\section*{Which width ratio makes a zinc oxide/pentacene inverter chain fastest?}

\subsection*{Question}

I am sizing a chain of 8 identical complementary inverters for the edge of a display backplane. The pull-down transistor has an n-type zinc oxide channel, the pull-up transistor a p-type pentacene channel. I have no measured transistor data, so I use a model pair with these parameters:

\begin{itemize}
\item assumed mobilities $\mu_n=10\ \mathrm{cm^2/(V\,s)}$ and $\mu_p=0.5\ \mathrm{cm^2/(V\,s)}$;
\item an assumed threshold magnitude $V_T=2\ \mathrm{V}$ for both transistors;
\item an assumed gate capacitance per area $C_i=30\ \mathrm{nF/cm^2}$ for both.
\end{itemize}

The design fixes the supply $V_{DD}=10\ \mathrm{V}$, the channel length $L=10\ \mathrm{\mu m}$, the gate overlap $\ell=5\ \mathrm{\mu m}$ at each of source and drain, and the total width $W=W_n+W_p=600\ \mathrm{\mu m}$ per inverter.

My plan was to set $W_p/W_n=\mu_n/\mu_p$, so that rising and falling outputs are equally fast.

\begin{enumerate}
\item[(a)] Does this give the least average delay? If not, which widths do?
\item[(b)] What are the delays per stage and for the whole chain?
\item[(c)] What do I lose with my plan, with equal widths, or with five equal fingers split 4:1 between the p and n transistors?
\item[(d)] Does the best ratio change if wiring adds $C_w=2\ \mathrm{pF}$ to every node while $W$ stays fixed?
\end{enumerate}

\subsection*{Answer}

Your plan equalises the two delays, but it does not minimise their average. The minimum lies at the square root of the mobility ratio:
\begin{equation}
\frac{W_p}{W_n}=\sqrt{\frac{\mu_n}{\mu_p}}=4.47.
\end{equation}
At fixed total width, a wider p transistor charges its node faster, but the narrower n transistor discharges its node more slowly. The derivation below weighs these two effects.

\textbf{Premises.} Both transistors follow the gradual-channel model with constant mobility and are off at zero gate-source voltage. Each input is treated as a step between the rails, applied when the preceding output crosses $V_{DD}/2$. Every output starts at a rail. Its load is a constant capacitance $C$ to fixed potentials. Without wiring, this load is the gates of the next inverter:
\begin{equation}
C=C_i(L+2\ell)(W_n+W_p).
\end{equation}

\textbf{1. Delay of one transition.} Let $V$ be the magnitude of the drain-source voltage across the conducting transistor, $\mu$ its mobility and $W_x$ its width. Its overdrive is $V_{ov}=V_{DD}-V_T=8\ \mathrm{V}$, and its current is
\begin{equation}
I(V)=\frac{W_x\mu C_i}{L}\times
\begin{cases}
V_{ov}V-V^2/2, & V<V_{ov},\\
V_{ov}^2/2, & V\ge V_{ov}.
\end{cases}
\end{equation}
For a falling output, $V$ is the output voltage of the inverter. For a rising output, it is $V_{DD}$ minus the output voltage. In both cases $V$ drops from $V_{DD}$ to $V_{DD}/2$ according to $C\,dV/dt=-I$, so
\begin{equation}
t=C\int_{V_{DD}/2}^{V_{DD}}\frac{dV}{I(V)}
=\kappa\,\frac{CL}{\mu W_xC_iV_{ov}}.
\end{equation}
Since $V_T<V_{DD}/2$ here, the integral has a saturated part from $V_{ov}$ to $V_{DD}$ and a linear part from $V_{DD}/2$ to $V_{ov}$. They give
\begin{equation}
\kappa=\frac{2V_T}{V_{DD}-V_T}+\ln\!\left(3-\frac{4V_T}{V_{DD}}\right)=1.29.
\end{equation}
The same $\kappa$ applies to both transistors because their threshold magnitudes are equal.

\textbf{2. Average delay.} Write $r=W_p/W_n$ and insert the gate load. The capacitance per area $C_i$ cancels, and the falling and rising delays are
\begin{equation}
t_f=A\,\frac{1+r}{\mu_n},\qquad
t_r=A\,\frac{1+r}{\mu_p r},\qquad
A=\frac{\kappa L(L+2\ell)}{V_{ov}}.
\end{equation}
As an edge travels down the chain, falling and rising outputs alternate. An even number $N$ of stages therefore takes $N\bar t$, where
\begin{equation}
\bar t=\frac{t_f+t_r}{2}
=\frac A2\left(\frac1{\mu_n}+\frac1{\mu_p}+\frac r{\mu_n}+\frac1{\mu_p r}\right).
\end{equation}
The third term is the extra load that the p gate puts on the n transistor. The fourth is the time the p transistor needs to charge the n gate. Completing the square gives
\begin{equation}
\bar t=\frac A2\left[
\left(\frac1{\sqrt{\mu_n}}+\frac1{\sqrt{\mu_p}}\right)^2
+\frac{\left(r-\sqrt{\mu_n/\mu_p}\right)^2}{\mu_n r}\right].
\end{equation}
The last term is never negative for $r>0$ and vanishes at $r=\sqrt{\mu_n/\mu_p}$. This is the global minimum, with
\begin{equation}
\bar t_{\min}=\frac{\kappa L(L+2\ell)}{2V_{ov}}
\left(\frac1{\sqrt{\mu_n}}+\frac1{\sqrt{\mu_p}}\right)^2 .
\end{equation}

\textbf{3. Parts (a) and (b): numbers.} The total width divides into
\begin{equation}
W_n=\frac{W}{1+r}=110\ \mathrm{\mu m},\qquad
W_p=W-W_n=490\ \mathrm{\mu m}.
\end{equation}
The common factor in the delays is
\begin{equation}
A=\frac{1.29\times(10\ \mathrm{\mu m})\times(20\ \mathrm{\mu m})}{8\ \mathrm{V}}
=32.2\ \mathrm{\mu m^2/V}.
\end{equation}
In matching units, the mobilities are $\mu_n=1000\ \mathrm{\mu m^2/(V\,\mu s)}$ and $\mu_p=50\ \mathrm{\mu m^2/(V\,\mu s)}$. Hence
\begin{align}
t_f&=\frac{(32.2\ \mathrm{\mu m^2/V})(1+4.47)}{1000\ \mathrm{\mu m^2/(V\,\mu s)}}
=0.176\ \mathrm{\mu s},\\
t_r&=\frac{(32.2\ \mathrm{\mu m^2/V})(1+4.47)}{(50\ \mathrm{\mu m^2/(V\,\mu s)})\times 4.47}
=0.788\ \mathrm{\mu s}.
\end{align}
The average is $\bar t_{\min}=0.482\ \mathrm{\mu s}$, and the chain of 8 stages takes $3.86\ \mathrm{\mu s}$. The rising output remains slower than the falling one by the factor $t_r/t_f=\sqrt{\mu_n/\mu_p}=4.47$.

\textbf{4. Part (c): the other ratios.} Dividing the completed square by its minimum gives the relative penalty
\begin{equation}
\frac{\bar t}{\bar t_{\min}}-1=
\frac{\left(r-\sqrt{\mu_n/\mu_p}\right)^2}
{r\left(1+\sqrt{\mu_n/\mu_p}\right)^2}.
\end{equation}

\begin{center}
\begin{tabular}{lccccc}
Choice & $r$ & $t_f$ ($\mathrm{\mu s}$) & $t_r$ ($\mathrm{\mu s}$) & $\bar t$ ($\mathrm{\mu s}$) & Penalty (\%)\\
\hline
Equal widths & 1 & 0.0644 & 1.29 & 0.676 & 40.3\\
Fingers 4:1 & 4 & 0.161 & 0.805 & 0.483 & 0.186\\
Least average & 4.47 & 0.176 & 0.788 & 0.482 & 0\\
Equal delays & 20 & 0.676 & 0.676 & 0.676 & 40.3
\end{tabular}
\end{center}

Your plan and the equal-width layout have the same average delay. Setting either $r=1$ or $r=\mu_n/\mu_p$ gives
\begin{equation}
\bar t=A\left(\frac1{\mu_n}+\frac1{\mu_p}\right).
\end{equation}
The 4:1 finger layout costs less than one percent, so it is a good choice for this model pair.

The delay per stage is plotted against the width ratio $r$ for falling outputs, rising outputs and their average, without wiring and with $\mu_n=10\ \mathrm{cm^2/(V\,s)}$, $\mu_p=0.5\ \mathrm{cm^2/(V\,s)}$, $V_T=2\ \mathrm{V}$, $V_{DD}=10\ \mathrm{V}$, $L=10\ \mathrm{\mu m}$ and $\ell=5\ \mathrm{\mu m}$ held fixed. The falling and rising delays cross at $r=20$, but their average is least at $r=4.47$, where the rising output is still the slower one. Around this minimum the average curve is flat, which is why the 4:1 split costs so little.

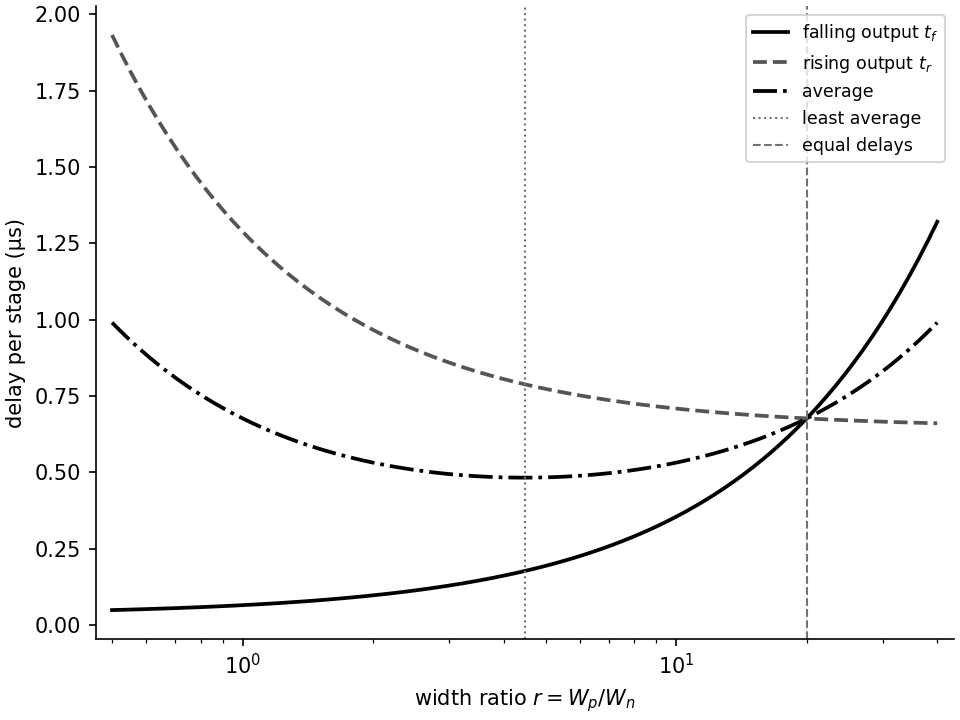

\textbf{5. Part (d): wiring.} At fixed $W$, the node capacitance becomes $C_w+C_g$, with
\begin{equation}
C_g=C_i(L+2\ell)W=3.60\ \mathrm{pF}.
\end{equation}
Neither term depends on how $W$ is divided. Both delays, at every $r$, are therefore multiplied by the same factor $1+C_w/C_g$. The best ratio stays at $4.47$, while the least average delay rises to
\begin{equation}
\bar t_w=\bar t_{\min}\left(1+\frac{2\ \mathrm{pF}}{3.60\ \mathrm{pF}}\right)
=0.750\ \mathrm{\mu s}.
\end{equation}

All these delays rest on the assumed parameters and belong to the model pair. The square-root rule is derived here for equal channel lengths, equal overdrives and equal gate capacitance per width, together with the premises above.